# Spark discharge of a charged metal tool: solution key

**Question (12 marks).** An isolated metal tool of capacitance $C$, charged to the voltage $V_0$, sparks to a grounded metal part across an air gap of length $d$. The spark obeys Toepler's law

$$R=\frac{k_T d}{q},$$

where $q$ is the charge that has passed through the gap and $k_T$ is a constant. All other impedances are neglected. Find the peak current and the time in which the tool voltage falls from $\tfrac{9}{10}V_0$ to $\tfrac1{10}V_0$.

**Conventions.** $V_0>0$ is the tool voltage at $q=0$, the current $i=dq/dt$ is positive when it discharges the tool, and $t=0$ is a moment just after breakdown. Two abbreviations are used throughout:

$$Q=CV_0,\qquad \tau=\frac{k_T d}{V_0}.$$

**Data.** The gap is 0.1 mm long, the tool has a capacitance of 5 pF and its voltage is 1000 V. The Toepler constant is an assumed 10⁻⁴ V s/m. These values give $Q=$ 5 nC and $\tau=$ 10 ps.

## 1. Wrong attempt

**This attempt is wrong. Its final answer earns no marks.**

> **Line 1.** The tool voltage is $V=V_0-q/C$, and the whole of it lies across the spark. Ohm's law $i=V/R$ gives
> $$\frac{dq}{dt}=\frac{q}{k_T d}\left(V_0-\frac{q}{C}\right).$$
>
> **Line 2.** At the start no charge has passed, so $q(0)=0$.
>
> **Line 3.** The right side of line 1 vanishes at $q=0$, so the constant function $q(t)=0$ satisfies both the equation and the starting value.
>
> **Line 4.** The right side is a polynomial in $q$. By the Picard–Lindelöf theorem the solution through a given starting value is unique, so $q(t)=0$ at all times.
>
> **Line 5 (wrong answer).** The peak current is zero. The voltage stays at $V_0$ and there is no fall time.

## 2. The symptom

The answer is zero for every $C$, every $V_0$ and every $d$, although the question states that the tool sparks. A charged capacitor across a conducting gap cannot keep its charge.

A second test uses line 1 alone. Replace the starting value by any small positive charge. As long as $0<q<Q/2$, the bracket in line 1 exceeds $V_0/2$, so that

$$\frac{dq}{dt}>\frac{q}{2\tau}.$$

The charge therefore grows at least as fast as $e^{t/(2\tau)}$ until it reaches $Q/2$. At that moment line 1 gives the current

$$i=\frac{Q/2}{k_T d}\cdot\frac{V_0}{2}=\frac{CV_0^2}{4k_T d}.$$

This value does not contain the starting charge. However small the positive starting charge is, the current reaches the same finite value; at exactly zero it is nil. The wrong answer thus belongs to one isolated starting value, an unstable equilibrium.

## 3. The faulty line

**Line 2 is at fault.** Lines 3 to 5 follow correctly from it.

With $q=0$, Toepler's law gives an infinite resistance. This describes a gap that still insulates, whereas the question begins after breakdown. The law states how a conducting channel improves as charge passes; it contains no term that would create the first charge. That charge has to enter as a starting value:

$$q(0)=q_0>0.$$

Here $q_0$ is the charge that breakdown has already carried across the gap. It is counted in $q$, so the tool voltage at $t=0$ is $V_0-q_0/C$. For the fall time to be defined, the voltage must start at or above $\tfrac9{10}V_0$, which requires $q_0\le Q/10$.

## 4. Mended derivation

**Equation (2 marks).** Line 1 stands. With the fraction $s=q/Q$ it becomes the logistic equation

$$\frac{ds}{dt}=\frac{s(1-s)}{\tau}.$$

**Starting value (2 marks).** $s(0)=s_0=q_0/Q$, with $0<s_0\le\tfrac1{10}$.

**Solution (2 marks).** Since $s$ lies between 0 and 1, the variables can be separated:

$$\left(\frac1s+\frac1{1-s}\right)ds=\frac{dt}{\tau}.$$

Integration from $0$ to $t$ gives

$$\ln\frac{s}{1-s}-\ln\frac{s_0}{1-s_0}=\frac{t}{\tau}.$$

Define the delay

$$t_m=\tau\ln\frac{1-s_0}{s_0}=\tau\ln\left(\frac{Q}{q_0}-1\right).$$

Then

$$q(t)=\frac{CV_0}{1+e^{-(t-t_m)/\tau}},\qquad V(t)=\frac{V_0}{1+e^{(t-t_m)/\tau}}.$$

**Peak current (2 marks).** The current is

$$i=\frac{Q}{\tau}\,s(1-s)=\frac{Q}{\tau}\left[\frac14-\left(s-\frac12\right)^2\right].$$

It is largest at $s=\tfrac12$, which is reached at $t=t_m$. Hence

$$\boxed{\,i_{\max}=\frac{Q}{4\tau}=\frac{CV_0^2}{4k_T d}\,}$$

Inserting the solution gives the pulse shape

$$i(t)=\frac{i_{\max}}{\cosh^2\!\left[(t-t_m)/(2\tau)\right]}.$$

**Fall time (2 marks).** At $V=\tfrac9{10}V_0$ the exponential $e^{(t-t_m)/\tau}$ equals $\tfrac19$, so $t=t_m-\tau\ln 9$. At $V=\tfrac1{10}V_0$ it equals 9, so $t=t_m+\tau\ln 9$. The difference is

$$\boxed{\,t_f=2\tau\ln 9=\frac{2\ln 9\;k_T d}{V_0}\,}$$

The capacitance has cancelled. A larger $C$ holds more charge, but the spark resistance at a given fraction $s$ is $k_T d/(sCV_0)$ and falls in the same proportion. The product of resistance and capacitance at each $s$ is therefore unchanged, while the peak current grows in proportion to $C$.

**Role of the starting charge.** Neither boxed result contains $q_0$; it enters the solution $q(t)$ only through the delay $t_m$. The table uses assumed starting charges, given as numbers of elementary charges.

| Elementary charges in $q_0$ | Current at $t=0$ in A | Delay $t_m$ in ps |
|---|---|---|
| 10⁴ | 1.60 × 10⁻⁴ | 150 |
| 10⁶ | 0.0160 | 103 |
| 10⁸ | 1.60 | 57.4 |

As $q_0\to0$ the delay grows without bound, but logarithmically, while the pulse keeps its height and width. At any fixed time the solution then tends to $q=0$. This is how the wrong attempt fits in: it shows a pulse that has been put off for ever.

The three starting charges of the table, labelled by their numbers of elementary charges, give the same current pulse at different times. The curves show $i(t)$ with $d=$ 0.1 mm, $C=$ 5 pF, $V_0=$ 1000 V and the assumed $k_T=$ 10⁻⁴ V s/m held fixed. Each hundredfold reduction of $q_0$ moves the pulse later by about 46 ps and leaves its peak and width unchanged.

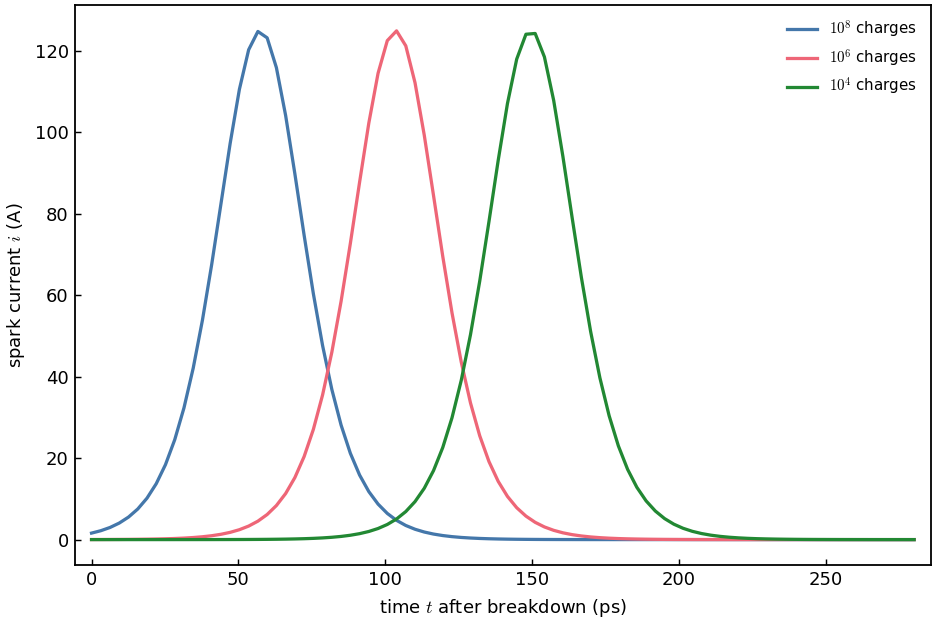

## 5. Size of the error in the setting

**Numbers (2 marks).** For the 0.1 mm gap the boxed results give

- peak current: 125 A,
- fall time: 43.9 ps.

The comparison below takes the starting charge of the middle row of the table. The "late" moment is $t_m+\tau\ln 9$, the end of the fall.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Peak current in A | 0 | 125 |
| Voltage at the late moment in V | 1000 | 100 |
| Charge passed by the late moment in nC | 0 | 4.50 |
| Energy released in the spark after $t=0$ in nJ | 0 | 2500 |
| Fall time in ps | none | 43.9 |

The energy is that of the capacitor at $t=0$,

$$E=\frac12 C\left(V_0-\frac{q_0}{C}\right)^2,$$

because the spark is the sole resistance in the circuit and the tool ends with no voltage.

The wrong attempt misses the peak current by 125 A, the whole of it: the relative error is $-1$. At the late moment its voltage is too high by a factor of 10. A circuit judged by it would be credited with no current stress at all.

**Premises behind the numbers.** They hold for the model circuit, with the assumed $k_T$ and without series resistance $R_s$ or inductance $L$. The solution itself shows what this demands. Along it, the voltages that such elements would take, as fractions of the tool voltage, are

$$\frac{R_s i}{V}=\frac{R_sC}{\tau}\,s,\qquad \frac{L\,|di/dt|}{V}=\frac{LC}{\tau^2}\,s\,|1-2s|.$$

Because $0<s<1$, they stay below $R_sC/\tau$ and $LC/\tau^2$, and they approach these values as $s\to1$. Neglecting both elements throughout the discharge therefore requires $R_s\ll\tau/C$ and $L\ll\tau^2/C$. With the data above, these limits are 2 Ω and 0.0200 nH. 